# Oxygen vacancies in SiO2: silicon on one side of the comparison, oxygen gas on the other

## What I compare, and the conventions

I compare two equilibrium states of the same oxide at the same temperature $T$.

- **Gas state.** SiO2 exchanges oxygen with O2 gas at partial pressure $p$. No silicon crystal is present.
- **Silicon state.** SiO2 exchanges atoms with pure crystalline silicon. No gas is needed.

In both states the solids bear the same total pressure $p_0$, which an inert carrier gas supplies where needed. The free energies of the solids are therefore the same functions in both states, and $p$ enters through the oxygen gas alone.

The vacancy is neutral: an oxygen atom leaves its site and no charge is exchanged with an electron reservoir. I write $x$ for the fraction of oxygen sites that are vacant, $x_g$ in the gas state and $x_{Si}$ in the silicon state. With the same density of sites in both states, the ratio of the fractions is the ratio of the concentrations.

The gas is ideal, so the chemical potential per molecule is

$$\mu_{O_2}(p)=\mu^\circ+kT\ln\frac{p}{p_0}.$$

The formation free energy per formula unit belongs to Si + O2 → SiO2, with pure silicon, vacancy-free oxide and oxygen at $p_0$:

$$\Delta G_f=g_0-g_{Si}-\mu^\circ .$$

Here $g_0$ is the free energy of one formula unit of vacancy-free oxide and $g_{Si}$ that of one atom in the silicon crystal. I define a pressure by

$$kT\ln\frac{p_{eq}}{p_0}=\Delta G_f .$$

The claim to derive is, for dilute vacancies,

$$\boxed{\frac{x_{Si}}{x_g}=\left(\frac{p}{p_{eq}}\right)^{1/2}=\left(\frac{p}{p_0}\right)^{1/2}\exp\left(-\frac{\Delta G_f}{2kT}\right)}$$

I call this ratio $R$. It exceeds 1 when $p>p_{eq}$, so in that case silicon enriches the oxide in vacancies.

## Route 1: counting arrangements and minimising the Gibbs energy

### The free energy of the oxide

I take an oxide with $M$ silicon atoms. It has $2M$ oxygen sites, of which $n$ are vacant, and it holds $N_O=2M-n$ oxygen atoms. All oxygen sites are equivalent and the vacancies do not interact. Taking one oxygen atom out of a chosen site changes the free energy of the oxide by $f$. This $f$ contains the vibrational part and any internal degeneracy of the vacancy. It does not contain the free energy of the removed atom, which I book in its new place.

The vacancies can be arranged in $\binom{2M}{n}$ ways. For large numbers Stirling's formula gives the leading term of the logarithm, and the free energy of the oxide becomes

$$G=Mg_0+nf+kT\left[n\ln\frac{n}{2M}+N_O\ln\frac{N_O}{2M}\right].$$

The vacant fraction is $x=n/(2M)$.

### The gas state

Here $M$ is fixed and $n$ is free. Each vacancy puts half a molecule into the gas, so the quantity to minimise is $G+\tfrac12 n\,\mu_{O_2}$. When $n$ grows by one, $N_O$ falls by one. The derivative of the bracket is

$$\ln\frac{n}{2M}+1-\ln\frac{N_O}{2M}-1=\ln\frac{n}{N_O}=\ln\frac{x}{1-x}.$$

Setting the total derivative to zero gives

$$f+\tfrac12\mu_{O_2}(p)+kT\ln\frac{x_g}{1-x_g}=0. \qquad (1)$$

The second derivative is $kT(1/n+1/N_O)$. It is positive, so the stationary point is a minimum.

The half in front of $\mu_{O_2}$ is where the square root comes from: one molecule fills two vacancies. In the dilute limit equation (1) reads $x_g\propto p^{-1/2}$.

### The silicon state

Now I close the system to gas. The oxygen content $N_O$ of the oxide is fixed, and silicon atoms may pass between the crystal and the oxide. Let the system hold $S$ silicon atoms in all. The quantity to minimise over $M$ is

$$(S-M)\,g_{Si}+G(M,N_O),\qquad n=2M-N_O .$$

One silicon atom that enters the oxide builds a new formula unit with two oxygen sites. No oxygen comes with it, so the number of vacancies rises by two. The derivative of $G$ at fixed $N_O$ is

$$\frac{\partial G}{\partial M}=g_0+2f+kT\left[2\ln\frac{n}{2M}+2-\frac{n+N_O}{M}\right].$$

Because $n+N_O=2M$, the last two terms in the bracket cancel. What remains is

$$\frac{\partial G}{\partial M}=g_0+2f+2kT\ln x .$$

The minimum condition sets this equal to $g_{Si}$:

$$g_0-g_{Si}+2f+2kT\ln x_{Si}=0. \qquad (2)$$

At fixed $N_O$ the fraction $x=1-N_O/(2M)$ grows with $M$. The second derivative is then positive, and this point is a minimum too.

Equation (2) has no gas pressure in it. The silicon crystal sets the vacancy fraction by itself, through the free energy of building formula units with empty oxygen sites.

### The ratio

I solve (1) and (2) for the logarithms:

$$\ln\frac{x_g}{1-x_g}=-\frac{f+\frac12\mu_{O_2}(p)}{kT},\qquad \ln x_{Si}=-\frac{g_0-g_{Si}+2f}{2kT}.$$

On subtraction $f$ cancels:

$$\ln\frac{x_{Si}(1-x_g)}{x_g}=\frac{\mu_{O_2}(p)-(g_0-g_{Si})}{2kT}=\frac{kT\ln(p/p_0)-\Delta G_f}{2kT}.$$

With the definition of $p_{eq}$ the right-hand side is $\tfrac12\ln(p/p_{eq})$. Hence

$$\frac{x_{Si}}{x_g}=\frac{1}{1-x_g}\left(\frac{p}{p_{eq}}\right)^{1/2}. \qquad (3)$$

For $x_g\ll1$ the prefactor tends to 1, and the boxed result follows. Within this lattice model, (3) holds before the dilute limit is taken. The assumption of non-interacting vacancies still stands behind it.

## Route 2: a balance of exchange events and a reversible path

The second route has no vacancy free energy and minimises nothing. I follow the random exchange of molecules, find its stationary distribution, and use a reversible path to locate the pressure that silicon imposes.

### The exchange process

An oxide with $N$ oxygen sites stands in O2 gas. Two kinds of event change its number of vacancies $n$:

- A molecule fills two vacant sites. Each pair of vacant sites is filled at the rate $ap$, because the number of molecules that arrive per unit time is proportional to $p$ in an ideal gas at fixed $T$.
- Two oxygen atoms leave as a molecule. Each pair of occupied sites is emptied at the rate $b$, which does not depend on $p$.

The constants $a$ and $b$ are the same for all pairs. A distant pair counts as well: its rate stands for the whole process, with transport through the oxide included.

There are $n(n-1)/2$ vacant pairs and $(N-n)(N-n-1)/2$ occupied pairs. I start from a perfect oxide, so $n$ takes even values. The states form a chain in which each step joins neighbours, and in the stationary state no net flow crosses any link. If $\pi_n$ is the probability of $n$ vacancies, the link between $n-2$ and $n$ demands

$$\pi_n\,ap\,\frac{n(n-1)}{2}=\pi_{n-2}\,b\,\frac{(N-n+2)(N-n+1)}{2}.$$

The ratio of neighbouring binomial coefficients is

$$\frac{\binom{N}{n}}{\binom{N}{n-2}}=\frac{(N-n+2)(N-n+1)}{n(n-1)},$$

so the solution is

$$\pi_n\propto\binom{N}{n}z^n,\qquad z=\left(\frac{b}{ap}\right)^{1/2}. \qquad (4)$$

The square root now comes from the step length of two in the chain.

### The mean vacancy fraction

The sum of the weights over even $n$ is $\tfrac12[(1+z)^N+(1-z)^N]$. Applying $z\,d/dz$ to its logarithm gives the mean of $n$. After division by $N$,

$$\langle x\rangle=\frac{z}{1+z}\;\frac{1-q^{N-1}}{1+q^{N}},\qquad q=\frac{1-z}{1+z}.$$

For $z>0$ the magnitude of $q$ is below 1. At fixed $z$ and $N\to\infty$ the powers of $q$ vanish, and

$$\frac{x}{1-x}=z=\left(\frac{b}{ap}\right)^{1/2}. \qquad (5)$$

For small $z$ the logarithm of $q$ tends to $-2z$, so the powers of $q$ decay as $e^{-2Nz}$. The large-system limit therefore requires $Nz\gg1$: the oxide must be large enough to hold many vacancies, however dilute they are.

### What silicon does to the exchange

I put the oxide in contact with silicon and admit oxygen at the pressure $p_c$ at which gas, oxide and silicon are in mutual equilibrium. By microscopic reversibility each exchange channel is then balanced separately. The channel between gas and oxide is balanced, so the oxide has the vacancy fraction that (5) gives at $p_c$.

Next I close off the gas. This removes channels that carried no net flow, and the distribution in the oxide stays stationary. An oxide that touches silicon without any gas thus has the same vacancy fraction as an oxide in gas at $p_c$.

I apply (5) at $p$ and at $p_c$. The unknown ratio $b/a$ cancels:

$$\frac{x_{Si}/(1-x_{Si})}{x_g/(1-x_g)}=\left(\frac{p}{p_c}\right)^{1/2}. \qquad (6)$$

### The coexistence pressure from a reversible path

One O2 molecule at $p_0$ and one silicon atom in the crystal become one formula unit of oxide. I do this in two steps at constant $T$.

1. The oxygen passes reversibly from $p_0$ to $p_c$. With the volume per molecule $kT/P$, its Gibbs energy changes by

$$\int_{p_0}^{p_c}\frac{kT}{P}\,dP=kT\ln\frac{p_c}{p_0}.$$

2. The oxygen at $p_c$ reacts with silicon to give oxide. The three phases are in equilibrium at this pressure, so the change is zero.

For dilute vacancies the free energy of a complete formula unit in the oxide tends to that of the vacancy-free oxide. The sum of the two steps is then $\Delta G_f$, and

$$kT\ln\frac{p_c}{p_0}=\Delta G_f,\qquad p_c=p_{eq}.$$

In (6) both factors $1-x$ tend to 1 in the same limit. The boxed result follows a second time.

## Do the routes agree before the dilute limit?

Equations (3) and (6) look different: (3) has one factor $1-x_g$, while (6) also has $1-x_{Si}$. I trace this to the two pressures $p_{eq}$ and $p_c$.

From the free energy of Route 1, the chemical potentials in the oxide are

$$\mu_O=-f-kT\ln\frac{x}{1-x},\qquad \mu_{Si}=g_0+2f+2kT\ln x .$$

Together they give

$$\mu_{Si}+2\mu_O=g_0+2kT\ln(1-x).$$

At coexistence $\mu_{Si}=g_{Si}$ and $2\mu_O=\mu_{O_2}(p_c)$. Inserting these yields

$$p_c=p_{eq}\,(1-x_{Si})^2 .$$

The actual coexistence pressure thus lies slightly below $p_{eq}$ when $x_{Si}$ is small, with a relative shift of $-2x_{Si}$ to first order. I put it into (6):

$$\frac{x_{Si}}{1-x_{Si}}\;\frac{1-x_g}{x_g}=\frac{1}{1-x_{Si}}\left(\frac{p}{p_{eq}}\right)^{1/2}.$$

The factor $1-x_{Si}$ cancels and (3) remains. The routes agree for any vacancy fraction that the lattice model admits.

## Numbers for a model oxide

The temperature is 800 °C, or 1073.15 K, and the oxygen pressure is 0.01 atm. I set the standard pressure to 1 atm. For the model oxide I assume $\Delta G_f$ = −7.5 eV per formula unit at this temperature. The results below belong to this model.

The thermal energy is $kT$ = 0.09248 eV. The steps are:

- The equilibrium pressure is $p_{eq}=p_0\exp(\Delta G_f/kT)$ = 6.00 × 10⁻³⁶ atm.
- The enrichment is $R=(p/p_{eq})^{1/2}$ = 4.08 × 10¹⁶.
- The equivalent drop in the free energy of forming a vacancy is $kT\ln R$ = 3.54 eV.

The last line equals $-\tfrac12\Delta G_f+\tfrac12kT\ln(p/p_0)$. The first term is minus half the formation free energy, because a formula unit takes up two oxygen atoms. The second term accounts for the gas being at $p$ instead of $p_0$.

To test diluteness I need the fractions themselves, and for these one more parameter. Let $\varphi=f+\tfrac12\mu^\circ$ be the free energy of moving one oxygen atom from its site into O2 gas at $p_0$. I assume $\varphi$ = 5 eV. Equations (1) and (2) become

$$\frac{x_g}{1-x_g}=\left(\frac{p_0}{p}\right)^{1/2}e^{-\varphi/kT},\qquad x_{Si}=\exp\left(-\frac{\varphi+\frac12\Delta G_f}{kT}\right).$$

They give $x_g$ = 3.30 × 10⁻²³ and $x_{Si}$ = 1.35 × 10⁻⁶. Both fractions are far below 1, so this model meets the dilute condition in both states. The enrichment is a ratio: its large value does not imply a large vacancy fraction beside silicon.

In the gas state the product $Nz$ reaches one in an oxide of 3.03 × 10²² sites. The large-system limit of Route 2 calls for many more sites than that.

The same model at three oxygen pressures:

| $p$ (atm) | $x_g$ | $x_{Si}$ | $R$ |
|---|---|---|---|
| 1 | 3.30 × 10⁻²⁴ | 1.35 × 10⁻⁶ | 4.08 × 10¹⁷ |
| 0.0100 | 3.30 × 10⁻²³ | 1.35 × 10⁻⁶ | 4.08 × 10¹⁶ |
| 1.00 × 10⁻⁴ | 3.30 × 10⁻²² | 1.35 × 10⁻⁶ | 4.08 × 10¹⁵ |

The silicon column stays constant, as (2) requires. A hundredfold change in $p$ changes $R$ tenfold, and the whole change comes from the gas state.

The vacant fraction $x$ of oxygen sites is plotted against the oxygen pressure $p$ for both states of the model oxide, at 800 °C with $\Delta G_f$ = −7.5 eV and $\varphi$ = 5 eV. The gas line falls as $p$ rises and meets the level silicon line at $p_{eq}$. To the right of this crossing silicon enriches the oxide in vacancies, and the vertical gap between the lines is the factor $R$.

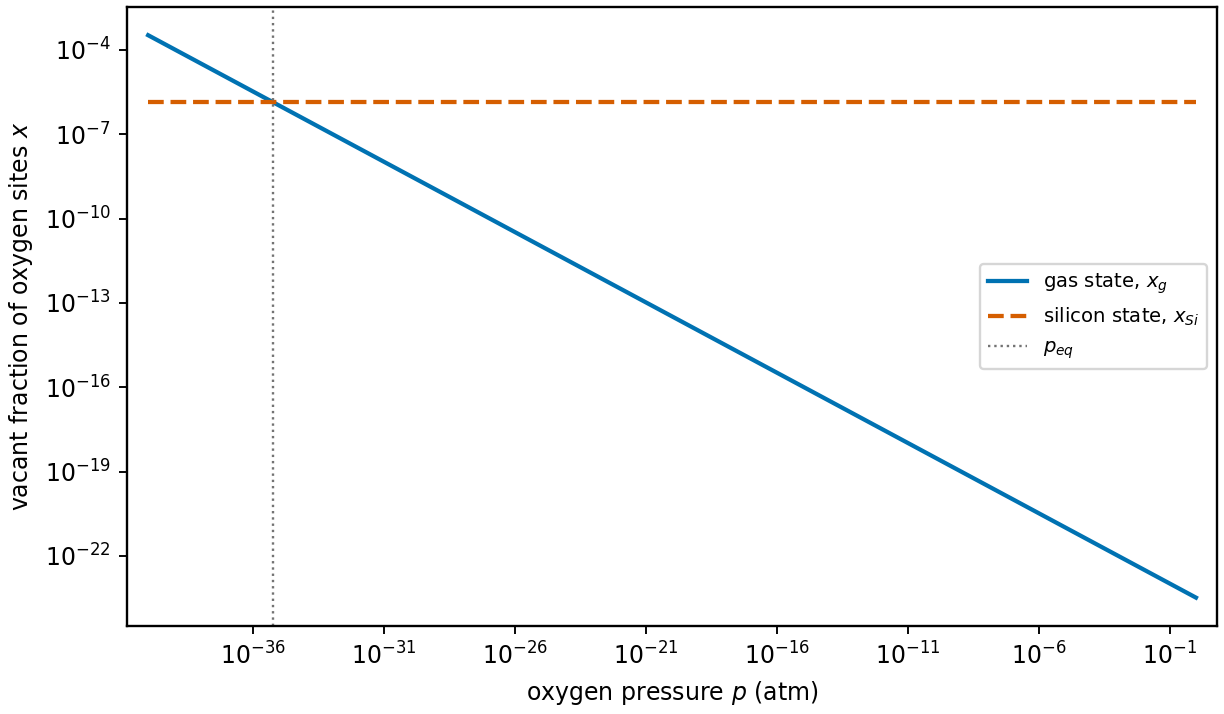

## Consequences I can draw

**Sensitivity to the formation free energy.** From $\ln R=\tfrac12\ln(p/p_0)-\Delta G_f/(2kT)$, making $\Delta G_f$ more negative by $\delta$ multiplies $R$ by $\exp[\delta/(2kT)]$. For an assumed $\delta$ = 0.1 eV at the temperature above, the factor is 1.72.

**Temperature at fixed $p$.** The Gibbs–Helmholtz relation at constant pressure gives $d(\Delta G_f/T)/d(1/T)=\Delta H_f$, with $\Delta H_f$ the formation enthalpy. Therefore

$$\frac{d\ln R}{d(1/T)}=-\frac{\Delta H_f}{2k}.$$

If the formation reaction is exothermic, $R$ falls as the temperature rises.

**Inequivalent oxygen sites.** Suppose site $i$ has its own removal free energy $f_i$. In the dilute limit its vacancy probability is $\exp[-(f_i+\mu_O)/kT]$. Going from the gas state to the silicon state changes $\mu_O$ by the same amount for every site, so each probability is multiplied by the same $R$. Their sum is multiplied by $R$ too. The result thus carries over to a disordered network, provided that the set of $f_i$ is the same in both states.

**One film between silicon and oxygen.** For $p\neq p_{eq}$ the two faces of such a film impose different oxygen chemical potentials, and the film as a whole is not in equilibrium. If each face is in local equilibrium with its neighbour, $R$ is the ratio of the vacancy concentrations at the two faces. The profile between them needs a transport equation.

## What each route assumes

**Both routes** assume:

- equal temperature and equal total pressure on the solids in the two states;
- neutral vacancies that do not interact and are dilute in both states;
- ideal O2 gas;
- pure silicon as the coexisting phase, with dissolved oxygen left out of its free energy;
- full equilibrium in each state, with no loss of material to further phases.

**Route 1** assumes in addition:

- a lattice with two oxygen sites per silicon atom, in which oxygen vacancies are the sole departure from the formula SiO2;
- a removal free energy $f$ that is the same number in both states;
- numbers large enough for the leading term of Stirling's formula.

It needs no rates and no gas in the silicon state. It gives the absolute vacancy fractions at a given temperature once $f$, $\mu_{O_2}(p)$ and $g_0-g_{Si}$ are known.

**Route 2** assumes in addition:

- a filling rate proportional to $p$ and an emptying rate independent of $p$, with the same two constants for all pairs of sites;
- microscopic reversibility, which balances each exchange channel separately at equilibrium;
- an oxide large enough that $Nz\gg1$.

It needs neither $f$ nor the values of $a$ and $b$, since their ratio cancels. Without that ratio it gives the enrichment but not the absolute fractions.